\section*{Premises and conventions}

Atomic units are used, with energies in hartree $E_\mathrm{h}$ and times in $\hbar/E_\mathrm{h}$. The Hamiltonian $H=-\tfrac12\nabla^2+V$ is self-adjoint and bounded below. Its lowest eigenvalue $E_0$ is isolated and has a positive normalised eigenfunction $\phi_0$. The trial function $\psi$ is real, positive, continuous, in the domain of $H$, and normalised, $\int\psi^2\,dx=1$. Define
\begin{equation}
e_L(x)=\frac{(H\psi)(x)}{\psi(x)},\qquad \pi(x)=\psi(x)^2,\qquad
\langle f\rangle=\int \pi f\,dx,\qquad \delta e_L=e_L-\langle e_L\rangle .
\end{equation}
The local energy is bounded above and continuous, where the value $-\infty$ is allowed.

The Langevin walk obeys
\begin{equation}
dX_t=\nabla\ln\psi(X_t)\,dt+dW_t,\qquad
L=\tfrac12\nabla^2+\nabla\ln\psi\cdot\nabla ,
\label{eq:langevin}
\end{equation}
where each component of $W_t$ has variance $t$, and $X_0$ is drawn from $\pi$. The walk does not explode, and its semigroup on the space $L^2(\pi)$ is $e^{tL}$ with $L$ self-adjoint. Write $A=-L$. Two further premises are that $0$ is an isolated, nondegenerate eigenvalue of $A$, and that multiplication by $e_L$ is bounded relative to $A$ with relative bound below one. The symbol $\mathbb E$ denotes the average over the stationary walk.

\section*{Part 1. The Hamiltonian in the trial representation}

For a function $f$ the product rule gives
\begin{equation}
\frac{1}{\psi}H(\psi f)
=-\tfrac12\nabla^2 f-\nabla\ln\psi\cdot\nabla f
+f\,\frac{-\tfrac12\nabla^2\psi+V\psi}{\psi}
=(A+e_L)f .
\label{eq:similar}
\end{equation}
The map $f\mapsto\psi f$ from $L^2(\pi)$ to $L^2(dx)$ preserves the norm and sends the constant $1$ to $\psi$. Therefore
\begin{equation}
Z(b)\equiv\langle\psi|e^{-bH}|\psi\rangle
=\langle 1|e^{-b(A+e_L)}|1\rangle_\pi .
\label{eq:Zop}
\end{equation}

Since $\pi Lg=\tfrac12\nabla\cdot(\pi\nabla g)$, integration by parts yields
\begin{equation}
\int\pi f\,Lg\,dx=-\tfrac12\int\pi\,\nabla f\cdot\nabla g\,dx .
\end{equation}
With $f=1$ the right side vanishes, so $\pi$ is stationary. The right side is symmetric in $f$ and $g$, so the transition density $G_t$ of the walk obeys detailed balance,
\begin{equation}
\pi(x)G_t(x\to y)=\pi(y)G_t(y\to x).
\label{eq:db}
\end{equation}
The same identity with $f=g$ shows that $A\ge0$.

\section*{Part 2. The path average}

Clip the local energy from below: $v_n(x)=\max(e_L(x),-n)$ with $n>0$. This function is bounded and continuous. Divide $b$ into $M$ steps $\tau=b/M$. By definition of the semigroup, $(e^{\tau L}g)(x)$ is the mean of $g(X_\tau)$ for a walk started at $x$. Repeated use of this statement and the Markov property gives
\begin{equation}
\langle1|\left(e^{-\tau A}e^{-\tau v_n}\right)^M|1\rangle_\pi
=\mathbb E\left[\exp\left(-\tau\sum_{i=1}^{M}v_n(X_{i\tau})\right)\right].
\label{eq:trotter}
\end{equation}
Let $M\to\infty$. The left side tends to $\langle1|e^{-b(A+v_n)}|1\rangle_\pi$ by the Trotter product formula, which applies because $A$ is self-adjoint and non-negative and $v_n$ is bounded. On the right, the paths are continuous, so the Riemann sum tends to $\int_0^b v_n(X_t)\,dt$. The exponential is bounded by $e^{bn}$, so dominated convergence permits the limit inside the average.

Now let $n\to\infty$. On the path side $v_n$ decreases to $e_L$, the exponential increases, and monotone convergence applies. On the operator side $|v_n|\le|e_L|$, so $(A+v_n)f\to(A+e_L)f$ for every $f$ in the domain of $A$, by dominated convergence. By the relative bound, $A+e_L$ is self-adjoint on that domain, and strong resolvent convergence follows. Since $A+v_n\ge A+e_L\ge E_0$, the semigroups converge strongly as well. With \eqref{eq:Zop} the result is
\begin{equation}
\boxed{\;\langle\psi|e^{-bH}|\psi\rangle
=\mathbb E\left[\exp\left(-\int_0^b e_L(X_t)\,dt\right)\right]\;}
\label{eq:path}
\end{equation}

\section*{Part 3. Discrete path weight and reptation moves}

Let $G$ be a one-step kernel that satisfies \eqref{eq:db}. A discrete path $X=(x_0,\dots,x_M)$ receives the unnormalised weight
\begin{equation}
P(X)=\pi(x_0)\prod_{i=0}^{M-1}G(x_i\to x_{i+1})\,e^{-S(X)},\quad
S(X)=\tau\sum_{i=0}^{M-1}\frac{v_n(x_i)+v_n(x_{i+1})}{2}.
\label{eq:weight}
\end{equation}
The clipped $v_n$ keeps the total weight finite, since $e^{-S}\le e^{bn}$. For $G=G_\tau$, the limits $M\to\infty$ and then $n\to\infty$ turn the total weight into \eqref{eq:path}, because the trapezoidal sum has the same limit as the sum in \eqref{eq:trotter}.

A reptation move selects one of the two ends with probability $\tfrac12$, grows a bead there with $G$, and removes the bead at the other end. Growth at the end $x_M$ proposes $Y=(x_1,\dots,x_M,y)$. The reverse move grows $x_0$ from $x_1$ and removes $y$. With proposal probabilities $T$,
\begin{align}
P(X)T(X\to Y)&=\tfrac12\,\pi(x_0)G(x_0\to x_1)\,K\,e^{-S(X)},\\
P(Y)T(Y\to X)&=\tfrac12\,\pi(x_1)G(x_1\to x_0)\,K\,e^{-S(Y)},
\end{align}
where $K=G(x_1\to x_2)\cdots G(x_{M-1}\to x_M)\,G(x_M\to y)$ is common to both lines. By \eqref{eq:db} the factors in front of $K$ are equal. The ratio of the second line to the first is therefore $e^{-\Delta S}$ with $\Delta S=S(Y)-S(X)$, and the Metropolis rule becomes
\begin{equation}
\boxed{\;a(X\to Y)=\min\left(1,e^{-\Delta S}\right)\;},\quad
\Delta S=\frac{\tau}{2}\left[v_n(x_M)+v_n(y)-v_n(x_0)-v_n(x_1)\right].
\label{eq:acc}
\end{equation}
Growth at the other end follows by reversing the order of the beads, under which $P$ is invariant by \eqref{eq:db}.

A Gaussian drift-diffusion proposal $g(x\to y)$ can be given detailed balance by a Metropolis test on each step. The flux for $y\ne x$ is then $\min[\pi(x)g(x\to y),\,\pi(y)g(y\to x)]$, which is symmetric, and the rejected probability stays at $y=x$, where \eqref{eq:db} is trivial. The rule \eqref{eq:acc} holds for that kernel too.

\section*{Part 4. Ground-state energy from long paths}

The spectral theorem and the normalisation of $\psi$ give
\begin{equation}
|\langle\phi_0|\psi\rangle|^2e^{-bE_0}\le Z(b)\le e^{-bE_0}.
\end{equation}
The overlap is nonzero because both functions are positive. Taking logarithms and dividing by $-b$ leaves
\begin{equation}
E_0=-\lim_{b\to\infty}\frac{1}{b}\ln Z(b).
\label{eq:E0}
\end{equation}

\section*{Part 5. Cumulant expansion}

Insert a counting parameter $\lambda$ and set
\begin{equation}
Z_\lambda(b)=\mathbb E\left[e^{-\lambda J}\right],\qquad J=\int_0^b e_L(X_t)\,dt .
\end{equation}
This average is finite for $0\le\lambda\le1$ by \eqref{eq:path} at $\lambda=1$, and for $\lambda<0$ because $e_L$ is bounded above. Its logarithm is therefore analytic near $\lambda=0$, with
\begin{equation}
\ln Z_\lambda(b)=-\lambda\,\mathbb E[J]+\frac{\lambda^2}{2}\,\mathrm{Var}(J)+O(\lambda^3).
\end{equation}
Stationarity gives $\mathbb E[J]=b\langle e_L\rangle$. Let $C(t)=\mathbb E[\delta e_L(X_0)\,\delta e_L(X_t)]$, which is finite because $\langle e_L^2\rangle=\|H\psi\|^2$. The correlation of two times depends on their separation, and a separation $t$ occurs over a length $b-t$ for each of the two time orders. Hence
\begin{equation}
\frac12\mathrm{Var}(J)=\frac12\int_0^b\!\!\int_0^b C(|t-s|)\,ds\,dt
=\int_0^b(b-t)\,C(t)\,dt .
\label{eq:var}
\end{equation}
Let $\gamma>0$ be the gap of $A$ above its zero eigenvalue. Since $C(t)=\langle\delta e_L\,e^{-tA}\,\delta e_L\rangle$ and $\delta e_L$ has zero mean, $0\le C(t)\le C(0)e^{-\gamma t}$. Division of \eqref{eq:var} by $b$ and the limit $b\to\infty$ then give $\int_0^\infty C(t)\,dt$.

It remains to show that taking $b\to\infty$ first gives the same coefficients. Let $E(\lambda)$ be the lowest eigenvalue of $A+\lambda e_L$, so that $E(0)=0$ and $E(1)=E_0$. Because the zero eigenvalue is isolated and nondegenerate and $e_L$ is relatively bounded, the Kato--Rellich theorem makes $E(\lambda)$ and its eigenfunction $1+\lambda f_1+\lambda^2f_2+\dots$ analytic near $\lambda=0$. Write $E(\lambda)=\lambda E_1+\lambda^2E_2+\dots$ and choose $\langle f_k\rangle=0$. The first two orders read
\begin{equation}
Af_1+e_L=E_1,\qquad Af_2+e_Lf_1=E_1f_1+E_2 .
\end{equation}
Averaging over $\pi$ removes the terms with $A$, since $\langle Af\rangle=0$. The first equation gives $E_1=\langle e_L\rangle$ and $f_1=-A^{-1}\delta e_L$, where the inverse acts on functions of zero mean. The second gives
\begin{equation}
E_2=\langle\delta e_L f_1\rangle=-\langle\delta e_L\,A^{-1}\delta e_L\rangle
=-\int_0^\infty C(t)\,dt,
\label{eq:second}
\end{equation}
because $A^{-1}=\int_0^\infty e^{-tA}\,dt$ on that space. Both orders of the limits agree through second order. If the power series of $E(\lambda)$ converges to $E_0$ at $\lambda=1$, then
\begin{equation}
\boxed{\;E_0=\langle e_L\rangle-\int_0^\infty
\langle\delta e_L(0)\,\delta e_L(t)\rangle\,dt+\sum_{k\ge3}E_k\;}
\label{eq:cumulant}
\end{equation}
The sum collects the terms of third and higher order in the local energy.

\section*{Part 6. Numerical illustration: hydrogen atom}

Take a fixed proton, $V=-1/r$, and $\psi=\sqrt{\zeta^3/\pi_0}\,e^{-\zeta r}$ with $\zeta=0.9$, where $\pi_0$ is the circle constant. Then
\begin{equation}
e_L=-\frac{\zeta^2}{2}-\frac{1-\zeta}{r},\qquad
L=\tfrac12\frac{d^2}{dr^2}+\frac1r\frac{d}{dr}-\zeta\frac{d}{dr}
\end{equation}
on radial functions, and the radial density is $4\zeta^3r^2e^{-2\zeta r}$.

\textbf{Premises.} For $\zeta<1$ the local energy is bounded above. The drift has constant magnitude $\zeta$, so by Girsanov's theorem the walk does not explode and is unique in law. In the original representation $A$ is $-\tfrac12\nabla^2-\zeta/r+\zeta^2/2$. Its lowest eigenvalue is $0$ and its gap is $3\zeta^2/8$, from the levels $-\zeta^2/(2n^2)$. Hardy's inequality makes $1/r$ bounded relative to $A$ with relative bound zero.

\textbf{Mean.} From $\langle1/r\rangle=\zeta$,
\begin{equation}
\langle e_L\rangle=\frac{\zeta^2}{2}-\zeta,\qquad
\delta e_L=(1-\zeta)\left(\zeta-\frac1r\right).
\end{equation}

\textbf{Correlation integral.} Since $Lr=1/r-\zeta$, we have $\delta e_L=(1-\zeta)Ar$. With $\langle r\rangle=3/(2\zeta)$, the zero-mean solution is $A^{-1}\delta e_L=(1-\zeta)(r-\langle r\rangle)$, and
\begin{equation}
\int_0^\infty C\,dt=(1-\zeta)^2\left\langle\left(\zeta-\frac1r\right)r\right\rangle
=(1-\zeta)^2\left(\frac32-1\right)=\frac{(1-\zeta)^2}{2}.
\end{equation}

\textbf{Higher orders.} The operator $A+\lambda e_L$ is hydrogenic with charge $\zeta_\lambda=\zeta+\lambda(1-\zeta)$ and a constant shift. The positive eigenfunction $e^{-\zeta_\lambda r}$ belongs to its lowest eigenvalue,
\begin{equation}
E(\lambda)=\frac{\zeta^2(1-\lambda)}{2}-\frac{\zeta_\lambda^2}{2}
=\lambda\left(\frac{\zeta^2}{2}-\zeta\right)-\lambda^2\,\frac{(1-\zeta)^2}{2}.
\end{equation}
This is a quadratic polynomial, so $E_k=0$ for every $k\ge3$, and the series may be evaluated at $\lambda=1$.

\textbf{Values.} The mean local energy is $-0.495\,E_\mathrm{h}$. The correlation integral is $5$ millihartree. Equation \eqref{eq:cumulant} gives
\begin{equation}
E_0=\langle e_L\rangle-\int_0^\infty C\,dt=-0.500\,E_\mathrm{h},
\end{equation}
which equals $-\tfrac12E_\mathrm{h}$, the value of $E(1)$. With $\langle r^{-2}\rangle=2\zeta^2$ the variance is $C(0)=\zeta^2(1-\zeta)^2$. The integrated correlation time is therefore $\int_0^\infty C\,dt/C(0)=1/(2\zeta^2)=0.617$ atomic units of time.

How much of the error of the mean local energy does the correlation integral remove as the trial function gets worse? The plot shows $\langle e_L\rangle$ and $\langle e_L\rangle-\int_0^\infty C\,dt$ against $\zeta$ for the fixed potential $V=-1/r$. The mean rises ever more steeply as $\zeta$ falls below 1, while the corrected energy stays at $-\tfrac12E_\mathrm{h}$, so the integral removes the whole error at every $\zeta$ shown.

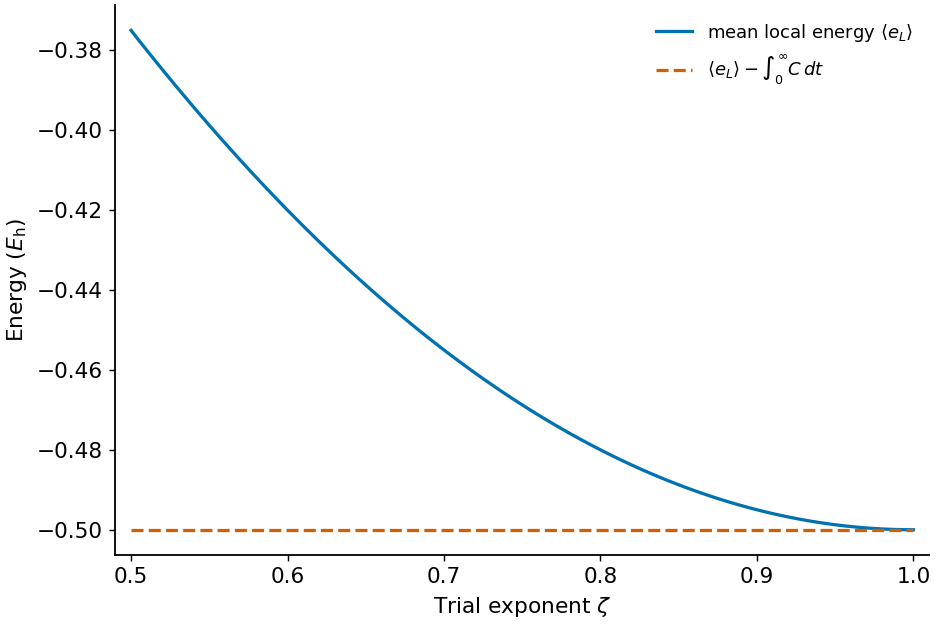

